Permutation characters of nuclear spin functions and statistical weights

On the spin space of N identical nuclei of spin I, a permutation with c cycles has the character (2I+1)^c. The reduction of this character gives the nuclear spin species, and the species fix how many states the exchange symmetry allows for each spatial level of a molecule.

1. Premises and conventions

Spin space. There are N identical nuclei, labelled 1 to N, each with spin I. Write g = 2I + 1. The spin space has dimension g^N and the orthonormal product basis |m₁, m₂, …, m_N⟩, where m_j runs from −I to I in unit steps and is the spin projection of nucleus j on a laboratory axis, in units of ħ. The total projection is M = m₁ + … + m_N, and the quantum number of the total nuclear spin is I_tot.

Permutations. The N! permutations of the labels form the group S_N, with identity e. The cycle (123) sends 1 to 2, 2 to 3 and 3 to 1. In a product PQ, the factor Q acts first. Every permutation splits into disjoint cycles, and c(P) is their number, cycles of length one included. For N = 3, the identity has c = 3, the exchange (12) has c = 2, and (123) has c = 1. A cycle of length l is a product of l − 1 exchanges, and the lengths add up to N, so the sign of P is

  sgn P = (−1)^(N − c(P)).   (1)

Action on spin. The operator U(P) hands the spin state of nucleus j to nucleus P(j):

  U(P)|m₁, …, m_N⟩ = |m′₁, …, m′_N⟩, with m′_P(j) = m_j.   (2)

Applying U(Q) and then U(P) hands the state of nucleus j to nucleus P(Q(j)). Hence U(P)U(Q) = U(PQ), and U is a representation of S_N. It is unitary because it permutes an orthonormal basis.

Action on space. "Spatial" refers to all variables other than the nuclear spins. The same rule, applied to the nuclear positions R₁, …, R_N, gives the operator D(P) on spatial wavefunctions:

  [D(P)ψ](R₁, …, R_N) = ψ(R_P(1), …, R_P(N)).   (3)

Electronic variables are left unchanged and are not written.

Hamiltonian. The Hamiltonian H is taken to contain no nuclear spin operator and to commute with every D(P). Each bound level, taken to have finite degeneracy, then splits into irreducible representations of S_N. These are called species.

Exchange symmetry. By the symmetrisation postulate and the spin-statistics connection, an allowed state Ψ satisfies

  [D(P) ⊗ U(P)]Ψ = η(P)Ψ for every P,   (4)

where η(P) = 1 for integer I and η(P) = sgn P for half-odd-integer I. Protons have I = 1/2 and belong to the second case.

Group theory. We use Schur's lemma and the orthogonality relations for the characters of a finite group. The species λ has character χ_λ and dimension d_λ = χ_λ(e). Two permutations are conjugate when they have the same cycle lengths. A permutation and its inverse have the same cycle lengths, so the characters of S_N are real and need no complex conjugation.

2. The character of the spin space

The character χ_spin(P) is the trace of U(P), which we evaluate in the product basis. By (2), U(P) turns each basis vector into a basis vector. A diagonal element is therefore 1 if the vector is unchanged and 0 if it is changed, and the trace counts the unchanged vectors.

A vector is unchanged when m_P(j) = m_j for every j. Follow this condition around one cycle j, P(j), P(P(j)), and so on: it makes all projections in that cycle equal. It sets no relation between different cycles. Conversely, any assignment that is constant on each cycle satisfies it.

An unchanged vector is thus specified by one value of m for each cycle. There are g choices per cycle, and the choices are independent, so

  χ_spin(P) = g^c(P) = (2I + 1)^c(P).   (5)

For P = e there are N cycles, and (5) returns the dimension g^N.

The same count can keep track of M. Let q be a positive number, and let q^M be the operator that multiplies each basis vector by q raised to its total projection. A cycle of length l whose nuclei share the projection m contributes l·m to M, and hence a factor q^(lm). The sum over the independent choices factorises:

  X(P; q) = Tr[U(P) q^M] = s(q^l₁) s(q^l₂) … s(q^l_c),   (6)

where l₁, …, l_c are the cycle lengths and s(q) = q^I + q^(I−1) + … + q^(−I). Since s(1) = g, setting q = 1 recovers (5).

3. Reduction to spin species

Let a(λ) be the number of times the species λ occurs in the spin space, so that χ_spin = Σ_λ a(λ) χ_λ. Multiply by one irreducible character, sum over the group and use orthogonality. The result is

  a(λ) = (1/N!) Σ_P χ_λ(P) g^c(P).   (7)

Each component of the total nuclear spin is a sum over all nuclei, and so commutes with every U(P). The subspace of fixed M is therefore a representation of S_N in its own right, and its character is the coefficient of q^M in (6). If λ occurs n_λ(M) times in that subspace, orthogonality gives

  G_λ(q) = Σ_M n_λ(M) q^M = (1/N!) Σ_P χ_λ(P) X(P; q).   (8)

By Schur's lemma, the part of the spin space with species λ is the product of a d_λ-dimensional space, on which the permutations act, and an a(λ)-dimensional space, on which the total spin acts. The second space splits into spin multiplets. A multiplet supplies one state to each M with |M| ≤ I_tot, so the difference between neighbouring values of M counts the multiplets:

  number of multiplets of species λ with spin I_tot = n_λ(I_tot) − n_λ(I_tot + 1).   (9)

4. Three nuclei

The group S₃ has three classes and three species. A₁ is the totally symmetric species, A₂ is the sign representation, and E is two-dimensional. The last row of the character table below is (5).

  class          e     (12)   (123)
  elements       1      3      2
  cycles c       3      2      1
  A₁             1      1      1
  A₂             1     −1      1
  E              2      0     −1
  spin space     g³     g²     g

In (7), each class enters with its number of elements:

  a(A₁) = (g³ + 3g² + 2g)/6 = g(g + 1)(g + 2)/6,
  a(A₂) = (g³ − 3g² + 2g)/6 = g(g − 1)(g − 2)/6,
  a(E) = (2g³ − 2g)/6 = g(g² − 1)/3.   (10)

For three protons, g = 2 and the characters are 8, 4 and 2. The spin space is

  4A₁ + 2E,   (11)

with dimension 4 + 2·2 = 8. For three nuclei with I = 1, the characters are 27, 9 and 3, and (10) gives 10A₁ + A₂ + 8E.

To find the total spins of the proton species, put s(q) = q^(1/2) + q^(−1/2) into (6) and multiply out:

  X(e; q) = q^(3/2) + 3q^(1/2) + 3q^(−1/2) + q^(−3/2),
  X((12); q) = q^(3/2) + q^(1/2) + q^(−1/2) + q^(−3/2),
  X((123); q) = q^(3/2) + q^(−3/2).

Equation (8) combines these with the coefficients 1/6, 3/6, 2/6 for A₁, with 1/6, −3/6, 2/6 for A₂, and with 2/6, 0, −2/6 for E:

  G_A₁(q) = q^(3/2) + q^(1/2) + q^(−1/2) + q^(−3/2),
  G_A₂(q) = 0,
  G_E(q) = q^(1/2) + q^(−1/2).

By (9), the four A₁ functions form one multiplet with I_tot = 3/2, which we call ortho. The two E pairs have I_tot = 1/2, with one pair for each of M = 1/2 and M = −1/2, and we call them para.

5. Four nuclei

The group S₄ has five classes. Of its two three-dimensional species, we give the name F₂ to the one with character +1 on a single exchange.

  class          e    (12)   (12)(34)   (123)   4-cycle
  elements       1     6        3         8        6
  cycles c       4     3        2         2        1
  A₁             1     1        1         1        1
  A₂             1    −1        1         1       −1
  E              2     0        2        −1        0
  F₁             3    −1       −1         0        1
  F₂             3     1       −1         0       −1
  spin space     g⁴    g³       g²        g²       g

Equation (7) gives

  a(A₁) = (g⁴ + 6g³ + 11g² + 6g)/24 = g(g + 1)(g + 2)(g + 3)/24,
  a(A₂) = (g⁴ − 6g³ + 11g² − 6g)/24 = g(g − 1)(g − 2)(g − 3)/24,
  a(E) = (2g⁴ − 2g²)/24 = g²(g² − 1)/12,
  a(F₁) = (3g⁴ − 6g³ − 3g² + 6g)/24 = g(g − 2)(g² − 1)/8,
  a(F₂) = (3g⁴ + 6g³ − 3g² − 6g)/24 = g(g + 2)(g² − 1)/8.   (12)

For four protons the characters are 16, 8, 4, 4 and 2, and the spin space is

  5A₁ + E + 3F₂,   (13)

with dimension 5 + 2 + 3·3 = 16.

The coefficients of q^M in (6), listed in the class order of the table, reduce as follows:

  M = 2:  (1, 1, 1, 1, 1) = A₁,
  M = 1:  (4, 2, 0, 1, 0) = A₁ + F₂,
  M = 0:  (6, 2, 2, 0, 0) = A₁ + F₂ + E.

By (9), A₁ has I_tot = 2, F₂ has I_tot = 1, and E has I_tot = 0.

On the subgroup of the 12 even permutations, the rows A₁ and A₂ coincide, as do F₁ and F₂. With the common names A and F, the decomposition (13) contains A five times, E once and F three times. In this subgroup the character E has the squared norm (4 + 3·4 + 8·1)/12 = 2, so E there stands for a sum of two one-dimensional representations.

6. Statistical weights

Take one set of d_Γ degenerate spatial functions of species Γ. Multiplying them by all spin functions gives d_Γ·g^N product states, which have one energy because H contains no nuclear spin operator. The statistical weight W(Γ) is defined as the dimension of the subspace of these states that satisfies (4).

Write Λ(P) = D(P) ⊗ U(P) and form the operator

  Π = (1/N!) Σ_P η(P) Λ(P).   (14)

Both η and Λ respect the group product, and η(Q)² = 1. Renaming the summation variable QP therefore gives Λ(Q)Π = η(Q)Π, so every vector in the image of Π is allowed. If Ψ is allowed, each term of (14) returns Ψ/N!, so ΠΨ = Ψ. Together these statements make Π a projector onto the allowed subspace, and the dimension of that subspace is the trace of Π.

The trace of a tensor product is the product of the traces. With (5), this yields

  W(Γ) = (1/N!) Σ_P η(P) χ_Γ(P) (2I + 1)^c(P).   (15)

For integer I, equation (15) coincides with (7), and W(Γ) = a(Γ). For half-odd-integer I, the product of sgn P and χ_Γ(P) is the character of another irreducible representation, which we call Γ′. Then W(Γ) = a(Γ′). In the two character tables, multiplication by the sign interchanges A₁ with A₂ and F₁ with F₂, and leaves E unchanged. The weights are

  three protons:           W(A₁) = 0,  W(A₂) = 4,  W(E) = 2,
  three nuclei, I = 1:     W(A₁) = 10,  W(A₂) = 1,  W(E) = 8,
  four protons:            W(A₁) = 0,  W(A₂) = 5,  W(E) = 1,  W(F₁) = 3,  W(F₂) = 0.

The same trace, taken over a single copy of a spin species λ, is 1 if λ is the partner of Γ (Γ itself for integer I, Γ′ otherwise) and 0 for any other λ, by orthogonality. Because Π commutes with the total spin, the allowed states form the total-spin multiplets that (9) gives for that partner. For three protons, spatial A₂ levels are thus ortho, spatial E levels are para, and spatial A₁ levels have no allowed state.

The weight counts the states of the whole degenerate set. For example, a spatial E pair times a spin E pair has the characters 4, 0, 1 and reduces to A₁ + A₂ + E. Of these four states, the single A₂ state satisfies (4) for protons. The two spin E pairs in (11) then give W(E) = 2, with no further factor for the spatial dimension.

A sum rule follows from the second orthogonality relation, by which Σ_Γ d_Γ χ_Γ(P) equals N! for P = e and vanishes for other P. Multiplying (15) by d_Γ and summing over species leaves the identity term:

  Σ_Γ d_Γ W(Γ) = g^N.   (16)

For three protons this reads 0 + 4 + 2·2 = 8, and for four it reads 5 + 2·1 + 3·3 = 16.

Now assume a canonical distribution at temperature T over all allowed states, with the different values of I_tot in equilibrium with one another, and assume that the sums converge. The partition function Z is the sum of W(Γ) exp(−ε/k_BT) over all spatial sets, where ε is the energy of a set and k_B is Boltzmann's constant. Insert (15) and interchange the two sums:

  Z = (1/N!) Σ_P η(P) g^c(P) z(P),   z(P) = Tr[D(P) exp(−H/k_BT)].   (17)

The trace in z(P) runs over all spatial states, whatever their species. The identity term, g^N z(e)/N!, is the unrestricted partition function of space and spin divided by N!. The other terms carry the dependence on the exchange sign η.

7. Rotational species in a rigid model of H₃⁺

The model assumes three protons of mass m_p fixed at the corners of an equilateral triangle of side r, with the centre of mass at the origin. The electrons are assumed to add no inertia and to occupy one nondegenerate state that is unchanged when the protons are relabelled. The species of a spatial state is then that of its rotational function.

Attach body axes to the labelled triangle: x along R₁, z along R₁ × R₂, and y = z × x. Each placement of the labelled triangle corresponds to one rotation Ω from the laboratory axes to the body axes. In Euler angles,

  Ω = Rot_z(α) Rot_y(β) Rot_z(γ),

where Rot denotes an active, right-handed rotation about the named axis.

Each proton lies at the distance r/√3 from the centre. The moment of inertia about z is therefore 3m_p r²/3 = m_p r². The two moments in the plane are equal by the threefold symmetry, and for a planar body they add up to the moment about z, so each is m_p r²/2.

The model is thus a symmetric top. Its eigenfunctions are, up to normalisation,

  ψ(J, k, μ) = exp(iμα) d(J; μ, k; β) exp(ikγ),

where d is Wigner's small d function and J = 0, 1, 2, … is the rotational quantum number. The projections μ on the laboratory axis and k on the body z axis each run from −J to J. With K = |k| and B = ħ²/(m_p r²), the energies are

  ε(J, K) = B[J(J + 1) − K²] + (B/2)K² = B[J(J + 1) − K²/2].   (18)

Characters are constant on classes, so it is enough to find the action of one threefold cycle and one exchange.

By (3), the cycle (123) evaluates the function at (R₂, R₃, R₁). The new x axis points along R₂, and the z axis is unchanged because R₂ × R₃ = R₁ × R₂. The frame has turned by 2π/3 about its own z axis, so γ becomes γ + 2π/3:

  D((123)) ψ(J, k, μ) = exp(2πik/3) ψ(J, k, μ).   (19)

The exchange (23) evaluates the function at (R₁, R₃, R₂). The x axis stays, while y and z reverse, so Ω becomes Ω Rot_x(π). Multiplying out the rotations shows that this orientation has the Euler angles (α + π, π − β, −γ). The shift of α gives a factor (−1)^μ, and the d functions obey the symmetry relation d(J; μ, k; π − β) = (−1)^(J+μ) d(J; μ, −k; β). The two factors (−1)^μ cancel, leaving

  D((23)) ψ(J, k, μ) = (−1)^J ψ(J, −k, μ).   (20)

Neither operation changes J or μ. For fixed J and μ there are three cases, with characters listed in the class order e, (12), (123).

(a) K = 0. The single function has the characters 1, (−1)^J, 1. It is A₁ for even J, with weight 0, and A₂ for odd J, with weight 4.

(b) K = 3, 6, 9, …. The exchange swaps the functions with k = K and k = −K, so its trace is 0. The cycle has the trace 2cos(2πK/3) = 2. The characters 2, 0, 2 reduce to A₁ + A₂, and the pair has the weight 0 + 4 = 4.

(c) K not a multiple of 3. The cycle now has the trace 2cos(2πK/3) = −1. The characters 2, 0, −1 are those of E, and the pair has the weight 2.

The allowed levels in (a) and (b) are ortho, and those in (c) are para. Write W(J, K) for these weights. Including the 2J + 1 values of μ,

  Z = Σ_J Σ_(K = 0 to J) (2J + 1) W(J, K) exp[−ε(J, K)/k_BT] = Z_ortho + Z_para.   (21)

The population of a level is its term in (21) divided by Z.

Equation (17), with g = 2 and η = sgn, gives the same function as

  Z = [8z(e) − 12z((23)) + 4z((123))]/6.   (22)

Here z(e) is the sum of (2J + 1) exp(−ε/k_BT) over all J and all k from −J to J. By (19), z((123)) is the same sum with the extra factor cos(2πk/3). By (20), z((23)) is the sum of the k = 0 terms with the extra factor (−1)^J.

8. Numerical illustration

Take the assumed side r = 0.9 Å and the temperature T = 100 K. The values that follow belong to the rigid model with this side. The rotational constant, expressed as a wavenumber, is 41.3 cm⁻¹, and B/k_BT = 0.595.

Summing (21) through J = 12 gives Z_ortho = 4.004 and Z_para = 3.834, so that Z = 7.838. The levels with J ≤ 3 are listed below, with energies measured from the zero of (18).

  J, K | species | W | ε/B | wavenumber (cm⁻¹) | population (%)
  0, 0 | A₁ | 0 | 0 | 0 | 0
  1, 1 | E | 2 | 3/2 | 62.0 | 31.4
  1, 0 | A₂ | 4 | 2 | 82.6 | 46.6
  2, 2 | E | 2 | 4 | 165.3 | 11.8
  2, 1 | E | 2 | 11/2 | 227.3 | 4.85
  2, 0 | A₁ | 0 | 6 | 247.9 | 0
  3, 3 | A₁ + A₂ | 4 | 15/2 | 309.9 | 4.13
  3, 2 | E | 2 | 10 | 413.2 | 0.468
  3, 1 | E | 2 | 23/2 | 475.2 | 0.192
  3, 0 | A₂ | 4 | 12 | 495.9 | 0.285

The three spatial traces, summed through J = 16, are z(e) = 6.058, z((23)) = 0.2222 and z((123)) = 0.3071. Equation (22) then gives Z = 7.838, in agreement with the sum over weighted levels.

The level J = 0 has no allowed state, because its partner would be a spin function of species A₂, which (11) does not contain. By (18), every level with J ≥ 2 has ε ≥ 4B. The lowest allowed level is therefore the para level (1, 1), and the lowest ortho level is (1, 0). The gap between them is B/2, which corresponds to 20.7 cm⁻¹, or to 29.7 K on division by k_B.

These two levels have the same factor 2J + 1 and the weights 2 and 4, so the population of (1, 0) is 2exp(−B/(2k_BT)) = 1.49 times that of (1, 1). At 100 K the higher of the two is thus the more populated. With all levels included, the equilibrium ortho-to-para ratio of the model is Z_ortho/Z_para = 1.04.

The temperature T is varied in the figure, at the fixed side r = 0.9 Å, to compare Z_ortho/Z_para with the two-level ratio 2exp(−B/(2k_BT)). Below about B/(2k_B) = 29.7 K the two curves nearly coincide, and both fall to zero on cooling as the para level (1, 1) takes the whole population. On warming, the two-level ratio keeps rising towards 2, while the full ratio passes through a shallow maximum and approaches 1, the ratio of the four ortho to the four para spin functions in (11).

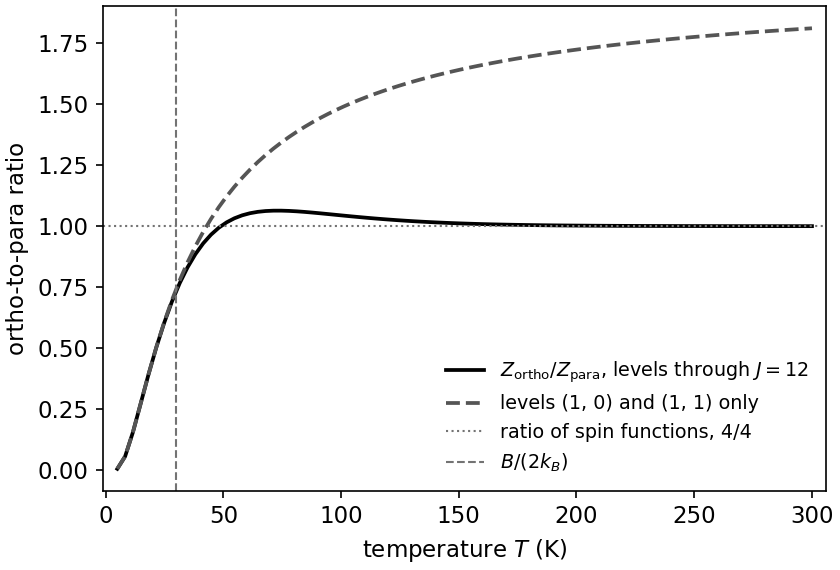

